\section*{Premises and conventions}

I consider a homogeneous, isotropic fluid of $N$ species of hard spheres in three dimensions, at temperature $T$, with $\beta=1/(k_BT)$. Species $i$ has diameter $\sigma_i=2R_i>0$ and number density $\rho_i>0$. The mixture is additive: the centres of two spheres $i$ and $j$ cannot come closer than $R_i+R_j$, and at larger distances the spheres do not interact. I abbreviate
\begin{equation}\label{eq:defs}
R_{ij}=R_i+R_j,\qquad L_{ij}=R_i-R_j,\qquad \xi_m=\frac{\pi}{6}\sum_i\rho_i\sigma_i^m,\qquad \Delta=1-\xi_3 .
\end{equation}
The moment $\xi_3$ is the volume fraction. I take $0<\xi_3<1$ and put no further restriction on sizes or composition. The imaginary unit is $\mathrm{i}$, a star denotes the complex conjugate, a dagger the Hermitian conjugate, and $I$ the unit matrix.

The total and direct correlation functions $h_{ij}(r)$ and $c_{ij}(r)$ are real and symmetric in $i$ and $j$. With the transform $\tilde c(k)=\int d^3r\,e^{\mathrm{i}\mathbf{k}\cdot\mathbf{r}}c(r)$, I form the matrices $C_{ij}(k)=\sqrt{\rho_i\rho_j}\,\tilde c_{ij}(k)$ and $H_{ij}(k)=\sqrt{\rho_i\rho_j}\,\tilde h_{ij}(k)$. My first premise is the Ornstein--Zernike equation,
\begin{equation}\label{eq:oz}
[I-C(k)]\,[I+H(k)]=I .
\end{equation}
The second is the Percus--Yevick (PY) closure, which for hard spheres reads
\begin{equation}\label{eq:py}
h_{ij}(r)=-1\quad(r<R_{ij}),\qquad c_{ij}(r)=0\quad(r>R_{ij}).
\end{equation}
The third selects the solution. I call a solution admissible if all $c_{ij}$ and $h_{ij}$ are square integrable in three dimensions and the matrix of partial structure factors, $S(k)=I+H(k)$, is positive definite for real $k$. The fourth is the compressibility route, which defines the chemical potentials $\mu_i$ at fixed temperature through
\begin{equation}\label{eq:route}
\sqrt{\rho_i\rho_j}\,\frac{\partial\beta\mu_i}{\partial\rho_j}
=\delta_{ij}-\sqrt{\rho_i\rho_j}\,\tilde c_{ij}(0)\equiv M_{ij}.
\end{equation}

A state is locally stable if $M$ is positive definite, and a spinodal is a set of states at which an eigenvalue of $M$ vanishes. A singular $M=I-C(0)$ is incompatible with \eqref{eq:oz} for finite $H(0)$. The existence of an admissible solution at every state is therefore part of what I have to prove. I construct a candidate, verify that it satisfies the premises, show that no second admissible solution exists, and read off $\det M$.

\section*{The trial factor}

I first reduce the transforms to one dimension. Integrating a radial function over the plane perpendicular to $\mathbf{k}$ at signed distance $r$ from the origin gives
\begin{equation}\label{eq:proj}
C(k)=\int_{-\infty}^{\infty}e^{\mathrm{i}kr}\,\bar C(r)\,dr,\qquad
\bar C_{ij}(r)=2\pi\sqrt{\rho_i\rho_j}\int_{|r|}^{\infty}s\,c_{ij}(s)\,ds ,
\end{equation}
and likewise for $H$ and $\bar H$. The barred functions are even in $r$, and differentiation recovers the radial functions:
\begin{equation}\label{eq:back}
\bar C'_{ij}(r)=-2\pi\sqrt{\rho_i\rho_j}\;r\,c_{ij}(|r|),\qquad
\bar H'_{ij}(r)=-2\pi\sqrt{\rho_i\rho_j}\;r\,h_{ij}(|r|).
\end{equation}
Conversely, any real, even, symmetric matrix function $\bar C$ or $\bar H$ with a square integrable derivative defines through \eqref{eq:back} radial functions that are square integrable in three dimensions.

I define my candidate for $C$ in Baxter's factorised form,
\begin{equation}\label{eq:factor}
I-C(k)=Q^\dagger(k)\,Q(k),\qquad Q(k)=I-\hat K(k),
\end{equation}
where $k$ is real and
\begin{equation}\label{eq:K}
\hat K(k)=\int_{-\infty}^{\infty}e^{\mathrm{i}kr}K(r)\,dr,\qquad
K_{ij}(r)=2\pi\sqrt{\rho_i\rho_j}\;q_{ij}(r).
\end{equation}
I let $q_{ij}$ vanish outside $L_{ij}<r<R_{ij}$. Inside this interval I put $r=R_i+t$, so that $|t|<R_j$, and take a real quadratic that vanishes at the upper end:
\begin{equation}\label{eq:q}
q_{ij}(R_i+t)=\frac{a_i}{2}\,(t^2-R_j^2)+b_i\,(t-R_j).
\end{equation}
I fix the coefficients by requiring
\begin{equation}\label{eq:fix}
q'_{ij}(r)=r-2\pi\sum_l\rho_l\int q_{il}(s)\,(r-s)\,ds\qquad(L_{ij}<r<R_{ij}),
\end{equation}
an identity from which I shall obtain the core condition on $h_{ij}$. To solve it I need two moments of \eqref{eq:q}:
\begin{equation}\label{eq:mom}
\int_{-R_l}^{R_l}q_{il}\,dt=-\frac23a_iR_l^3-2b_iR_l^2,\qquad
\int_{-R_l}^{R_l}t\,q_{il}\,dt=\frac23b_iR_l^3 .
\end{equation}
In terms of radii, $\xi_3=(4\pi/3)\sum_l\rho_lR_l^3$ and $\xi_2=(2\pi/3)\sum_l\rho_lR_l^2$. Multiplied by $2\pi\rho_l$ and summed over $l$, the two moments therefore become $-a_i\xi_3-6b_i\xi_2$ and $b_i\xi_3$. The shift by $R_i$ drops out of $r-s$, and \eqref{eq:fix} turns into
\begin{equation}
a_it+b_i=R_i+t+(a_i\xi_3+6b_i\xi_2)\,t+b_i\xi_3 .
\end{equation}
The constant terms give $b_i\Delta=R_i$, and the terms linear in $t$ give $a_i\Delta=1+6b_i\xi_2$. Hence
\begin{equation}\label{eq:ab}
b_i=\frac{R_i}{\Delta},\qquad a_i=\frac{1}{\Delta}+\frac{6\xi_2R_i}{\Delta^2}.
\end{equation}
The candidate is now specified at every state with $\xi_3<1$.

\section*{The factor at zero wavenumber}

At $k=0$ the transform \eqref{eq:K} is the first of the integrals \eqref{eq:mom}. Inserting \eqref{eq:ab} and passing to diameters, I find
\begin{equation}\label{eq:Q0}
Q_{ij}(0)=\delta_{ij}+\frac{\pi}{6}\sqrt{\rho_i\rho_j}\left(\frac{\sigma_j^3}{\Delta}+\sigma_ie_j\right),\qquad
e_j=\frac{3\sigma_j^2}{\Delta}+\frac{3\xi_2\sigma_j^3}{\Delta^2}.
\end{equation}
Thus $Q(0)=I+XY^{T}$, where $X$ and $Y$ are $N\times2$ matrices. Row $i$ of $X$ is $\sqrt{\pi\rho_i/6}\,(1,\ \sigma_i)$, and row $j$ of $Y$ is $\sqrt{\pi\rho_j/6}\,(\sigma_j^3/\Delta,\ e_j)$. Sylvester's determinant identity, $\det(I+XY^T)=\det(I+Y^TX)$, reduces the problem to a $2\times2$ determinant for any number of species. The entries of $Y^TX$ are sums over species, which \eqref{eq:defs} turns into moments:
\begin{equation}
Y^TX=\begin{pmatrix}
\xi_3/\Delta & \xi_4/\Delta\\
3\xi_2/\Delta+3\xi_2\xi_3/\Delta^2 & 3\xi_3/\Delta+3\xi_2\xi_4/\Delta^2
\end{pmatrix}.
\end{equation}
I add the unit matrix and use $\Delta+\xi_3=1$ in the first column and $\Delta+3\xi_3=1+2\xi_3$ in the last entry:
\begin{equation}\label{eq:two}
I+Y^TX=\begin{pmatrix}
1/\Delta & \xi_4/\Delta\\
3\xi_2/\Delta^2 & (1+2\xi_3)/\Delta+3\xi_2\xi_4/\Delta^2
\end{pmatrix}.
\end{equation}
The term $3\xi_2\xi_4/\Delta^3$ occurs in both the diagonal and the off-diagonal product and cancels. What remains is
\begin{equation}\label{eq:detQ}
\det Q(0)=\frac{1+2\xi_3}{\Delta^2}>0 ,
\end{equation}
so $Q(0)$ is a real invertible matrix.

\section*{The factor at nonzero wavenumber}

I need two further properties of $Q$. The product $Q^\dagger Q$ must be real if it is to come from radial functions, and it must be invertible if \eqref{eq:oz} is to define $H$. For real $k\neq0$ I put $x_j=kR_j$ and introduce
\begin{equation}
F_j=(1-\mathrm{i}x_j)\,e^{\mathrm{i}x_j},\qquad G_j=x_j\,e^{\mathrm{i}x_j},
\end{equation}
with imaginary parts $u_j=\sin x_j-x_j\cos x_j$ and $w_j=x_j\sin x_j$ respectively. Since $F_j^*G_j=x_j(1+\mathrm{i}x_j)$, these quantities obey
\begin{equation}\label{eq:wr}
\operatorname{Im}(F_j^*G_j)=w_j\operatorname{Re}F_j-u_j\operatorname{Re}G_j=x_j^2 .
\end{equation}
Integration by parts gives the transforms of the two terms of \eqref{eq:q}:
\begin{equation}
\int_{-R_j}^{R_j}e^{\mathrm{i}kt}\,\frac{t^2-R_j^2}{2}\,dt=-\frac{2u_j}{k^3},\qquad
\int_{-R_j}^{R_j}e^{\mathrm{i}kt}\,(t-R_j)\,dt=\frac{2(\mathrm{i}u_j-w_j)}{k^2}.
\end{equation}
I also define the real quantities
\begin{equation}\label{eq:kg}
\kappa=\frac{4\pi}{k^3\Delta},\qquad
\gamma=\kappa\sum_l\rho_lx_l^2=\frac{6\xi_2}{k\Delta},\qquad
v_j=w_j+\gamma u_j .
\end{equation}
Then \eqref{eq:ab} reads $a_i\Delta=1+\gamma x_i$ and $kb_i\Delta=x_i$. The shift $r=R_i+t$ supplies a factor $e^{\mathrm{i}x_i}$, so that $-\hat K_{ij}$ equals $\kappa\sqrt{\rho_i\rho_j}\,e^{\mathrm{i}x_i}[(1+\gamma x_i)u_j+x_i(w_j-\mathrm{i}u_j)]$. Regrouping the bracket, I obtain
\begin{equation}\label{eq:Qk}
Q_{ij}(k)=\delta_{ij}+\kappa\sqrt{\rho_i\rho_j}\,\bigl(F_iu_j+G_iv_j\bigr).
\end{equation}

\paragraph{Reality.} Multiplying out \eqref{eq:factor} with \eqref{eq:Qk} gives
\begin{equation}
-\frac{C_{ij}}{\kappa\sqrt{\rho_i\rho_j}}
=F_iu_j+G_iv_j+u_iF_j^*+v_iG_j^*
+\kappa\sum_l\rho_l\,(u_iF_l^*+v_iG_l^*)(F_lu_j+G_lv_j).
\end{equation}
The first four terms have the imaginary part $w_iv_j-v_iw_j=\gamma(w_iu_j-u_iw_j)$. By \eqref{eq:wr} and \eqref{eq:kg}, the last term has the imaginary part $\gamma(u_iv_j-v_iu_j)=\gamma(u_iw_j-w_iu_j)$. The two cancel. Hence $C(k)$ is real, and because it is Hermitian by construction it is symmetric.

\paragraph{Invertibility.} Suppose that $Q(k)z=0$ for some vector $z$. Then $Q^\dagger Qz=0$. As $Q^\dagger Q$ is real, it annihilates the real and imaginary parts of $z$ separately, and so does $Q$, because $y^\dagger Q^\dagger Qy=|Qy|^2$ for any vector $y$. I may therefore take $z$ real. The sums
\begin{equation}
U=\sum_j\sqrt{\rho_j}\,u_jz_j,\qquad V=\sum_j\sqrt{\rho_j}\,v_jz_j
\end{equation}
are then real too, and the imaginary and real parts of $Qz=0$ are
\begin{equation}\label{eq:null}
u_iU+w_iV=0,\qquad
z_i=-\kappa\sqrt{\rho_i}\,\bigl(U\operatorname{Re}F_i+V\operatorname{Re}G_i\bigr).
\end{equation}
I multiply the second equation by $\sqrt{\rho_i}\,w_i$, replace $w_iV$ by $-u_iU$ with the help of the first, and use \eqref{eq:wr}. This gives $\sqrt{\rho_i}\,w_iz_i=-\kappa\rho_ix_i^2U$. Multiplying instead by $\sqrt{\rho_i}\,u_i$ and replacing $u_iU$ by $-w_iV$ gives $\sqrt{\rho_i}\,u_iz_i=\kappa\rho_ix_i^2V$. Summing both relations over $i$, with $w_i=v_i-\gamma u_i$, I find
\begin{equation}
V-\gamma U=-\gamma U,\qquad U=\gamma V .
\end{equation}
So $V=0$, then $U=0$, and \eqref{eq:null} gives $z=0$. Together with \eqref{eq:detQ}, this shows that $Q(k)$ is invertible, and $I-C(k)$ positive definite, for every real $k$ and every state with $\xi_3<1$. I define $H=(I-C)^{-1}-I$. The Ornstein--Zernike equation then holds by construction, and $S=(I-C)^{-1}$ is positive definite.

\section*{The candidate is the admissible PY solution}

\paragraph{Outside the core.} Equation \eqref{eq:factor} says that $C=\hat K+\hat K^\dagger-\hat K^\dagger\hat K$. By the convolution theorem,
\begin{equation}\label{eq:Cbar}
\bar C_{ij}(r)=K_{ij}(r)+K_{ji}(-r)-\sum_l\int K_{li}(s)\,K_{lj}(s+r)\,ds .
\end{equation}
The first term vanishes outside $L_{ij}<r<R_{ij}$ and the second outside $-R_{ij}<r<L_{ij}$. In the third, a nonzero integrand requires $|s-R_l|<R_i$ and $|s+r-R_l|<R_j$, which together imply $|r|<R_i+R_j$. By additivity this bound is the contact distance. Thus $\bar C_{ij}$ vanishes for $|r|>R_{ij}$. It is a real function with a real transform, so it is even, and \eqref{eq:back} defines a $c_{ij}$ that vanishes for $r>R_{ij}$. This is the second half of \eqref{eq:py}.

\paragraph{Regularity.} From \eqref{eq:q} and \eqref{eq:ab}, the value of $q_{ij}$ at its lower end is $-2R_iR_j/\Delta$, which is symmetric in $i$ and $j$. The first two terms of \eqref{eq:Cbar} therefore join continuously at $r=L_{ij}$, and they go to zero at $r=\pm R_{ij}$. The convolution is continuous as well. Hence $\bar C$ is a continuous, piecewise polynomial function of bounded support, and two integrations by parts give $C(k)=O(k^{-2})$ at large $|k|$. The matrix $S(k)$ is continuous and tends to $I$, so it is bounded, and
\begin{equation}
H-C=C\,S\,C=O(k^{-4}).
\end{equation}
It follows that the Fourier integral for $\bar H$ converges absolutely, and that $\bar H'$, like $\bar C'$, is bounded and square integrable. Since $H(k)$ is real, even and symmetric, so is $\bar H(r)$. The functions $c_{ij}$ and $h_{ij}$ thus meet the conditions of admissibility.

\paragraph{Inside the core, at low density.} I fix a state and consider the densities $\lambda\rho_i$ with $0<\lambda\le1$. In this paragraph $\lambda$ is small and I absorb it into $\rho_i$. From \eqref{eq:oz} and \eqref{eq:factor} I have $Q(I+H)=(Q^\dagger)^{-1}$, that is,
\begin{equation}\label{eq:neu}
H-\hat K-\hat KH=\sum_{n\ge1}\bigl(\hat K^\dagger\bigr)^n .
\end{equation}
The integrals $\int|K_{ij}|\,dr$ are of order $\lambda$, so for small $\lambda$ the corresponding series of convolutions converges in the integral norm. The entry $(\hat K^\dagger)_{ij}$ is the transform of $K_{ji}(-r)$, which vanishes for $r>L_{ij}$. Upper bounds of supports add under convolution, and $L_{il}+L_{lj}=L_{ij}$. The $ij$ entry of every term on the right of \eqref{eq:neu} is therefore the transform of a function that vanishes for $r>L_{ij}$. In that range
\begin{equation}
\bar H_{ij}(r)=K_{ij}(r)+\sum_l\int K_{il}(s)\,\bar H_{lj}(r-s)\,ds .
\end{equation}
I differentiate with respect to $r$, use \eqref{eq:back} and \eqref{eq:K}, and divide by $-2\pi\sqrt{\rho_i\rho_j}$:
\begin{equation}\label{eq:bax}
r\,h_{ij}(|r|)=-q'_{ij}(r)+2\pi\sum_l\rho_l\int q_{il}(s)\,(r-s)\,h_{lj}(|r-s|)\,ds .
\end{equation}
Now I eliminate $q'_{ij}$ with \eqref{eq:fix}. The function $d_{ij}(r)=r\,[h_{ij}(|r|)+1]$ then satisfies the homogeneous equation
\begin{equation}\label{eq:hom}
d_{ij}(r)=2\pi\sum_l\rho_l\int q_{il}(s)\,d_{lj}(r-s)\,ds\qquad(L_{ij}<r<R_{ij}).
\end{equation}
Here $|r-R_i|<R_j$ and $|s-R_i|<R_l$, so $|r-s|<R_{lj}$: the right side samples $d_{lj}$ inside its own core. Let $D$ be the supremum of $|d_{ij}(r)|$ over all pairs and all $|r|<R_{ij}$; it is finite because $\bar H'$ is bounded. Since $d_{ij}$ is odd in $r$ and symmetric in its indices, I can order each pair so that $L_{ij}\le0$, and the interval in \eqref{eq:hom} then covers all the values that enter $D$. Therefore
\begin{equation}
D\le D\,\max_i\,2\pi\sum_l\rho_l\int|q_{il}(s)|\,ds .
\end{equation}
The factor multiplying $D$ is of order $\lambda$ and is less than 1 for small $\lambda$. This forces $D=0$, which means $h_{ij}=-1$ in the core.

\paragraph{Inside the core, at any density.} I now write $\lambda$ explicitly, with $\rho_i$ and $\xi_3$ referring to the fixed state. By \eqref{eq:back}, the core condition is equivalent to
\begin{equation}\label{eq:coreint}
\bar H_{ij}(r)-\bar H_{ij}(0)=\pi\lambda\sqrt{\rho_i\rho_j}\;r^2\qquad(|r|<R_{ij}).
\end{equation}
By \eqref{eq:ab} and \eqref{eq:Cbar}, the entries of $C(k)$ are rational in $\lambda$, with no finite pole other than $\lambda=1/\xi_3>1$. Their $O(k^{-2})$ bound is uniform on compact sets of complex $\lambda$ that avoid this pole. For each real $\lambda$ in $(0,1]$, I have shown that $\det(I-C)$ is nonzero for all real $k$, and it tends to 1 at large $|k|$. By continuity it stays bounded away from zero, uniformly in $k$, in a complex neighbourhood of that $\lambda$. In this neighbourhood $H(k)$ is analytic in $\lambda$ and its Fourier integral converges uniformly, so $\bar H_{ij}(r)$ is analytic in $\lambda$.

Both sides of \eqref{eq:coreint} are thus analytic along $(0,1]$, and they agree for small $\lambda$. By the identity theorem they agree at $\lambda=1$. The candidate satisfies both halves of \eqref{eq:py} at every state with $\xi_3<1$.

\paragraph{Uniqueness.} Let two admissible solutions at the same state have structure factor matrices $S_1$ and $S_2$, and let $\delta$ denote the first solution minus the second. By \eqref{eq:py}, $\delta h_{ij}$ vanishes inside the core and $\delta c_{ij}$ outside it, so their product vanishes almost everywhere. By \eqref{eq:oz}, $\delta H=S_1(S_2^{-1}-S_1^{-1})S_2=S_1\,\delta C\,S_2$. Parseval's theorem then gives
\begin{equation}
0=\int d^3k\,\operatorname{tr}(\delta C\,\delta H)
=\int d^3k\,\bigl\|S_1^{1/2}\,\delta C\,S_2^{1/2}\bigr\|^2 ,
\end{equation}
where the squared norm is the sum of the squared entries. The square roots exist and are invertible because $S_1$ and $S_2$ are positive definite. Hence $\delta C=0$, and the solution I have constructed is the unique admissible one.

\section*{The determinant and the absence of demixing}

At $k=0$ the factorisation \eqref{eq:factor} reads $M=Q(0)^TQ(0)$. With \eqref{eq:detQ} I arrive at the Lebowitz--Rowlinson determinant,
\begin{equation}\label{eq:result}
\boxed{\;\det\bigl[\delta_{ij}-\sqrt{\rho_i\rho_j}\,\tilde c_{ij}(0)\bigr]=\frac{(1+2\xi_3)^2}{(1-\xi_3)^4}\;}
\end{equation}
The number of species, the sizes and the composition enter through the volume fraction and through nothing else. Moreover, $z^TMz=|Q(0)z|^2>0$ for every real $z\neq0$, so each eigenvalue of $M$ is positive. There is no spinodal.

To exclude coexistence as well, I need the chemical potentials as functions of state, so I check that \eqref{eq:route} can be integrated. Multiplying out $Q(0)^TQ(0)$ with \eqref{eq:Q0}, and expressing the sum over the inner index by moments, gives $M_{ij}=\delta_{ij}+(\pi/6)\sqrt{\rho_i\rho_j}\,W_{ij}$ with
\begin{equation}
W_{ij}=\frac{\sigma_i^3+\sigma_j^3}{\Delta}+\sigma_ie_j+\sigma_je_i
+\frac{\xi_0\sigma_i^3\sigma_j^3}{\Delta^2}
+\frac{\xi_1(\sigma_i^3e_j+\sigma_j^3e_i)}{\Delta}+\xi_2e_ie_j .
\end{equation}
I insert $e_j$ and collect powers of the diameters:
\begin{equation}\label{eq:M}
M_{ij}=\delta_{ij}+\frac{\pi}{6}\sqrt{\rho_i\rho_j}\sum_{m,n=0}^{3}\Phi_{mn}\,\sigma_i^m\sigma_j^n .
\end{equation}
The coefficients are symmetric, $\Phi_{mn}=\Phi_{nm}$, and the nonzero ones are
\begin{equation}\label{eq:coef}
\begin{aligned}
&\Phi_{03}=\frac1\Delta,\qquad \Phi_{12}=\frac3\Delta,\qquad
\Phi_{13}=\frac{3\xi_2}{\Delta^2},\qquad \Phi_{22}=\frac{9\xi_2}{\Delta^2},\\
&\Phi_{23}=\frac{3\xi_1}{\Delta^2}+\frac{9\xi_2^2}{\Delta^3},\qquad
\Phi_{33}=\frac{\xi_0}{\Delta^2}+\frac{6\xi_1\xi_2}{\Delta^3}+\frac{9\xi_2^3}{\Delta^4}.
\end{aligned}
\end{equation}
Differentiating twice shows that they are the derivatives $\partial^2\Phi/\partial\xi_m\partial\xi_n$ of the single function
\begin{equation}
\Phi=-\xi_0\ln\Delta+\frac{3\xi_1\xi_2}{\Delta}+\frac{3\xi_2^3}{2\Delta^2}.
\end{equation}
Because $\partial\xi_m/\partial\rho_i=(\pi/6)\sigma_i^m$, equation \eqref{eq:route} is solved by $\mu_i=\partial f/\partial\rho_i$, with the free energy per unit volume
\begin{equation}
\beta f=\sum_i\rho_i\bigl[\ln(\rho_i\Lambda_i^3)-1\bigr]+\frac{6}{\pi}\,\Phi .
\end{equation}
Here $\Lambda_i$ is the thermal wavelength of species $i$. The function $\Phi$ starts at second order in the densities, so this choice of the integration constants reproduces the ideal mixture at low density.

The Hessian of $\beta f$ is $M_{ij}/\sqrt{\rho_i\rho_j}$, which is positive definite. The domain $\rho_i>0$, $\xi_3<1$ is convex, since $\xi_3$ is linear in the densities. Take two different states $\rho$ and $\rho+\delta\rho$ in this domain and integrate along the segment $\rho+\tau\,\delta\rho$ that joins them:
\begin{equation}
\sum_i\delta\rho_i\,\bigl[\mu_i(\rho+\delta\rho)-\mu_i(\rho)\bigr]
=\int_0^1d\tau\sum_{i,j}\delta\rho_i\,\frac{\partial^2f}{\partial\rho_i\partial\rho_j}\,\delta\rho_j>0 .
\end{equation}
The two states cannot have all their chemical potentials equal, so they cannot coexist. Within my premises (additive hard spheres, finitely many species, homogeneous isotropic phases with $\xi_3<1$, the PY closure and the compressibility route) there is neither a spinodal nor a fluid--fluid coexistence, whatever the sizes and the composition.

\section*{A ternary silica suspension}

I model a suspension of three sizes of silica spheres as additive hard spheres in a structureless solvent. This interaction is an assumption, and the numbers below belong to the model. The diameters are in the ratios $1:0.3:0.1$. I take the partial volume fractions $\phi_i=\pi\rho_i\sigma_i^3/6$ to be 0.25, 0.1 and 0.05, from the largest spheres to the smallest. As $M$ is dimensionless, I can use $\sigma_1$ as the unit of length. From $\xi_m=\sum_i\phi_i\sigma_i^{m-3}$ the moments are
\begin{equation}
\xi_0=53.95,\quad \xi_1=6.361,\quad \xi_2=1.083,\quad \xi_3=0.400,\quad \xi_4=0.285.
\end{equation}
The reduced matrix \eqref{eq:two} is
\begin{equation}
I+Y^TX=\begin{pmatrix}
1.667 & 0.4750\\
9.028 & 5.573
\end{pmatrix},
\end{equation}
with determinant $\det Q(0)=5.000$. The full stability matrix, from \eqref{eq:M} and \eqref{eq:coef}, is
\begin{equation}
M=\begin{pmatrix}
173.97 & 31.344 & 17.506\\
31.344 & 6.6818 & 2.8089\\
17.506 & 2.8089 & 2.0158
\end{pmatrix}.
\end{equation}
Diagonalising it, I find the eigenvalues 0.1203, 1.146 and 181.4. Their product is 25.00, and the right side of \eqref{eq:result} is 25.00. The lowest eigenvalue lies below the value 1 of the ideal mixture but is positive, so the largest eigenvalue of $S(0)=M^{-1}$ is finite, at 8.31.

Interchanging the volume fractions of the largest and the smallest spheres leaves $\xi_3$ unchanged. The eigenvalues move to 0.06965, 1.102 and 325.6, while their product remains 25.00. At both compositions all three eigenvalues are positive, and, within the PY closure and the compressibility route, the model suspension has no fluid--fluid demixing.

Can a greater disparity of sizes drive the lowest eigenvalue to zero? I plot the three eigenvalues of $M$ and their product against $\sigma_3/\sigma_1$, holding $\sigma_2/\sigma_1=0.3$ and the original volume fractions $\phi_1=0.25$, $\phi_2=0.1$ and $\phi_3=0.05$ fixed. As the smallest spheres shrink, the lowest eigenvalue falls by orders of magnitude but remains positive, while the largest rises and the product stays at 25.00, as \eqref{eq:result} requires.

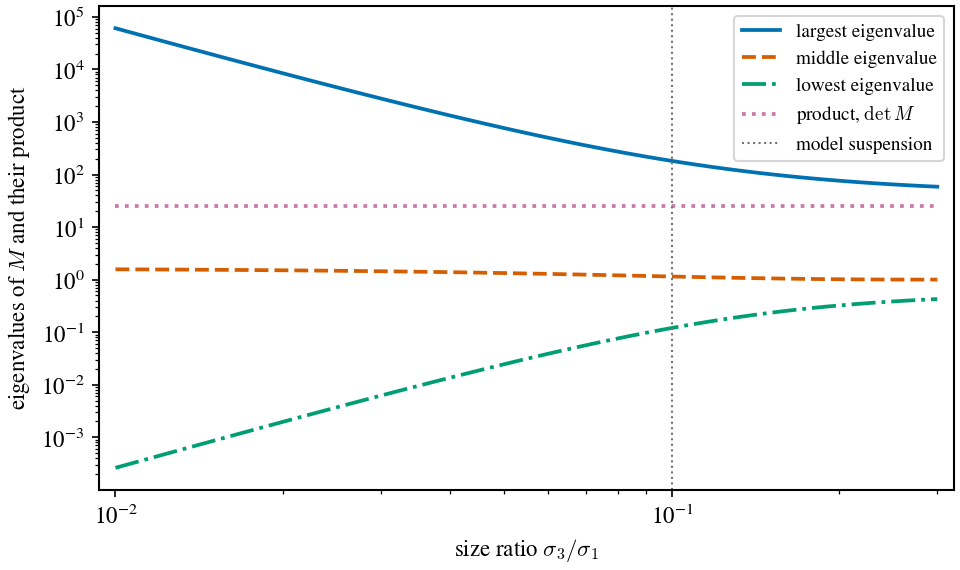

